Exciton CD of a trigonally twisted tris-chelate by the matrix method

**Question**

Three identical planar bidentate ligands surround a metal atom with D3 symmetry. Each carries one electronic transition polarised along its long axis. I want the dipole strengths, the rotational strengths and the splitting for any trigonal twist, and the condition under which the sign of the CD couplet gives the absolute configuration.

**Premises and conventions**

P1. Ligand k (k = 1, 2, 3) has a ground state and one excited state, both with real wavefunctions. I neglect overlap and electron exchange between ligands. The basis state |k⟩ has ligand k excited and the other two in their ground states. |0⟩ has all three in their ground states.

P2. The ligand transitions couple as point dipoles in vacuum. I do not mix in |0⟩ or any further excited states.

P3. Each ligand has no intrinsic magnetic transition moment about its own centre. Its electrons move in a local potential.

P4. D_n = |⟨0|μ̂|n⟩|² is the dipole strength, and R_n = (1/c) Im(⟨0|μ̂|n⟩·⟨n|m̂|0⟩) is the rotational strength, with m̂ the SI magnetic moment operator. Positive R_n means positive Δε = ε(left) − ε(right). For a degenerate level I add the strengths of its components.

P5. The configuration is Δ if the ligand long axes form a right-handed screw about the C3 axis, and Λ if the screw is left-handed.

**Geometry**

I put the metal at the origin and C3 along z. Ligand k has its transition centre at R_k = r u_k, with

u_k = (cos φ_k, sin φ_k, 0), φ_k = 0°, 120°, 240°.

The ligand's own C2 axis lies along u_k, so its long axis is perpendicular to u_k. With the tangential vector t_k = (−sin φ_k, cos φ_k, 0),

μ_k = μ (cos θ z + χ sin θ t_k), 0 < θ < 90°, χ = ±1.

Here z is the unit vector along C3. For χ = +1 a step along the long axis rises while it turns counterclockwise as seen from +z. That is a right-handed screw, so χ = +1 is Δ and χ = −1 is Λ.

I also need θ in terms of the coordination polyhedron. Let the metal–donor distance be d, the bite angle β, and the line between the two donors of a ligand parallel to its long axis. The donors of ligand k sit at

d cos(β/2) u_k ± d sin(β/2) (cos θ z + χ sin θ t_k).

Projected on the xy plane, they lie at azimuths ±ω/2 from u_k, where ω is the twist angle between the upper and lower donor triangles. The ratio of the tangential to the radial component gives

tan(ω/2) = tan(β/2) sin θ, so sin θ = tan(ω/2)/tan(β/2). (1)

This requires ω < β. The regular octahedron has β = 90° and ω = 60°, hence sin θ = 1/√3 and cos θ = √(2/3).

**Step 1: the energy matrix**

All three diagonal elements equal one site energy E0 by symmetry, and C3 makes the three couplings equal to one number U. I evaluate it for ligands 1 and 2. Their separation is R_2 − R_1 = √3 r n, with n a unit vector. From the components,

t_1·t_2 = −1/2, t_1·n = t_2·n = 1/2, z·n = 0.

The point-dipole energy is therefore

U = [μ_1·μ_2 − 3(μ_1·n)(μ_2·n)] / [4πε0 (√3 r)³]
= κ [cos²θ − (1/2) sin²θ − (3/4) sin²θ]
= κ [1 − (9/4) sin²θ], (2)

κ = μ²/(4πε0 · 3√3 r³).

The handedness χ enters squared and drops out. The matrix is

H =
| E0 U U |
| U E0 U |
| U U E0 |

The vector (1, 1, 1)/√3 has eigenvalue E0 + 2U. Any vector whose components add to zero has eigenvalue E0 − U, and there are two independent ones.

To name the levels, I apply the C2 rotation about u_1. It sends z to −z and t_1 to −t_1, so μ_1 goes to −μ_1. It also sends μ_2 to −μ_3 and μ_3 to −μ_2. The symmetric combination is thus invariant under C3 and odd under C2, which is A2. The other two states form E:

E(A2) = E0 + 2U, E(E) = E0 − U, E(A2) − E(E) = 3U. (3)

**Step 2: the magnetic moment of a displaced ligand**

For electrons of charge q and mass m_e, m̂ = (1/2)(q/m_e) Σ r_i × p_i. I write r_i = R_k + (r_i − R_k). The second part gives the intrinsic moment, which is zero by P3. What remains is

⟨k|m̂|0⟩ = (1/2)(q/m_e) R_k × ⟨k|Σ p_i|0⟩.

In a local potential p_i = (i m_e/ħ)[H_k, r_i], where H_k is the Hamiltonian of the isolated ligand. Its transition energy is ħω0, so

⟨k|p_i|0⟩ = i m_e ω0 ⟨k|r_i|0⟩.

Since q Σ⟨k|r_i|0⟩ = μ_k, the result is

⟨k|m̂|0⟩ = (iω0/2) R_k × μ_k. (4)

The constant term q R_k in the dipole operator drops out because the two ligand states are orthogonal.

**Step 3: strengths from the eigenvectors**

I write |n⟩ = Σ_k C_kn |k⟩ with real orthonormal columns. With ω0/(2c) = πν̃0, where ν̃0 is the wavenumber of the isolated ligand transition, (4) gives

D_n = Σ_jk C_jn C_kn μ_j·μ_k,
R_n = πν̃0 Σ_jk C_jn C_kn G_jk, G_jk = μ_j·(R_k × μ_k). (5)

The origin does not matter. Shifting every R_k by a vector a adds πν̃0 μ_n·(a × μ_n) = 0, where μ_n = Σ_k C_kn μ_k.

**Step 4: the A2 level**

All products C_jn C_kn equal 1/3, so I need two vector sums. The t_k add to zero, hence

Σ_k μ_k = 3μ cos θ z.

With u_k × z = −t_k and u_k × t_k = z,

R_k × μ_k = rμ(−cos θ t_k + χ sin θ z), Σ_k R_k × μ_k = 3χrμ sin θ z.

Inserting both sums in (5):

D(A2) = (1/3)(3μ cos θ)² = 3μ² cos²θ, (6)
R(A2) = (πν̃0/3)(3μ cos θ)(3χrμ sin θ) = 3χπν̃0 r μ² sin θ cos θ. (7)

**Step 5: the E level**

I do not need to choose two particular E vectors. The three columns form a complete orthonormal set, so the sum over the E pair of C_jn C_kn is δ_jk − 1/3. The δ_jk part of D gives 3μ², and the rest subtracts D(A2):

D(E) = 3μ² − 3μ² cos²θ = 3μ² sin²θ. (8)

For R the δ_jk part contains G_kk = μ_k·(R_k × μ_k) = 0. The rest is minus the A2 value:

R(E) = −R(A2). (9)

For the regular octahedron these become

D(A2) = 2μ², D(E) = μ², R(A2) = −R(E) = χ√2 πν̃0 r μ², U = κ/4.

**Step 6: what the couplet sign says**

Equations (7) and (9) attach a sign to each symmetry species. A spectrum shows signs in order of energy, so I also need the sign of U. Let both levels have the same normalised line shape g of zero mean, with Δε(E)/E proportional to Σ_n R_n g(E − E_n) and a positive constant of proportionality. The first moment of Δε/E about E0 is then proportional to

M = Σ_n R_n (E_n − E0) = 2U R(A2) − U R(E) = 3U R(A2).

With (2) and (7),

M = 9χ πν̃0 r μ² κ sin θ cos θ [1 − (9/4) sin²θ]. (10)

M > 0 means that the upper level has positive CD and the lower level negative CD. All factors except χ and the bracket are positive, so

sign of M = χ × sign of [1 − (9/4) sin²θ].

The bracket changes sign at sin θ = 2/3. By (1) this happens at the critical twist

tan(ω_c/2) = (2/3) tan(β/2). (11)

For ω < ω_c the A2 level is the upper one, and Δ has its positive band at higher energy. The regular octahedron belongs here, since 1/√3 < 2/3. For ω > ω_c the E level is the upper one, and Δ has its negative band at higher energy. At ω = ω_c the levels coincide and the two CD contributions cancel, although R(A2) itself is not zero.

The couplet sign therefore fixes Δ or Λ once it is known on which side of ω_c the complex lies. Without that knowledge, the same couplet fits Δ on one side and Λ on the other.

**Numerical illustration: one model complex at two twists**

I take a model Δ complex with assumed parameters: transition dipole μ = e × 1 Å, centre distance r = 3.5 Å, isolated-ligand wavelength 1/ν̃0 = 300 nm and bite angle β = 80°. I compare two assumed twists, ω = 50° and ω = 64°, and keep everything else fixed.

The common coupling scale is κ = 64.6 meV. Equation (11) puts the critical twist at ω_c = 58.4°, between the two chosen values.

At ω = 50°:
- θ = 33.8°
- D(A2) = 2.07 μ² and D(E) = 0.926 μ²
- U = 19.7 meV and E(A2) − E(E) = 59.2 meV
- R(A2) = −R(E) = 0.00508 μ²

At ω = 64°:
- θ = 48.1°
- D(A2) = 1.34 μ² and D(E) = 1.66 μ²
- U = −16.0 meV and E(A2) − E(E) = −48.0 meV
- R(A2) = −R(E) = 0.00546 μ²

R(A2) is positive at both twists, as χ = +1 requires. At the smaller twist A2 lies above E, so the higher-energy band is positive. At the larger twist E lies above A2, so the higher-energy band is negative. The couplet has reversed while the complex has remained Δ.

Step 6 is illustrated here by the energies of the A2 and E levels relative to E0, plotted against the twist ω for fixed μ = e × 1 Å, r = 3.5 Å and β = 80°. The levels cross at ω_c = 58.4°. To the left of the crossing the A2 level, which has positive CD in the Δ complex, is the upper one, and to the right it is the lower one.

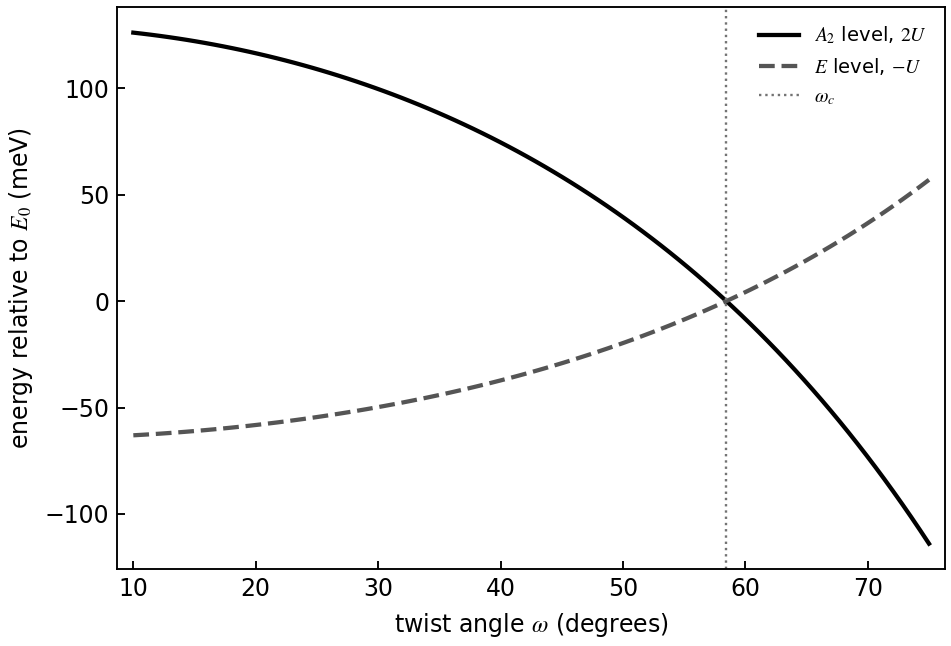

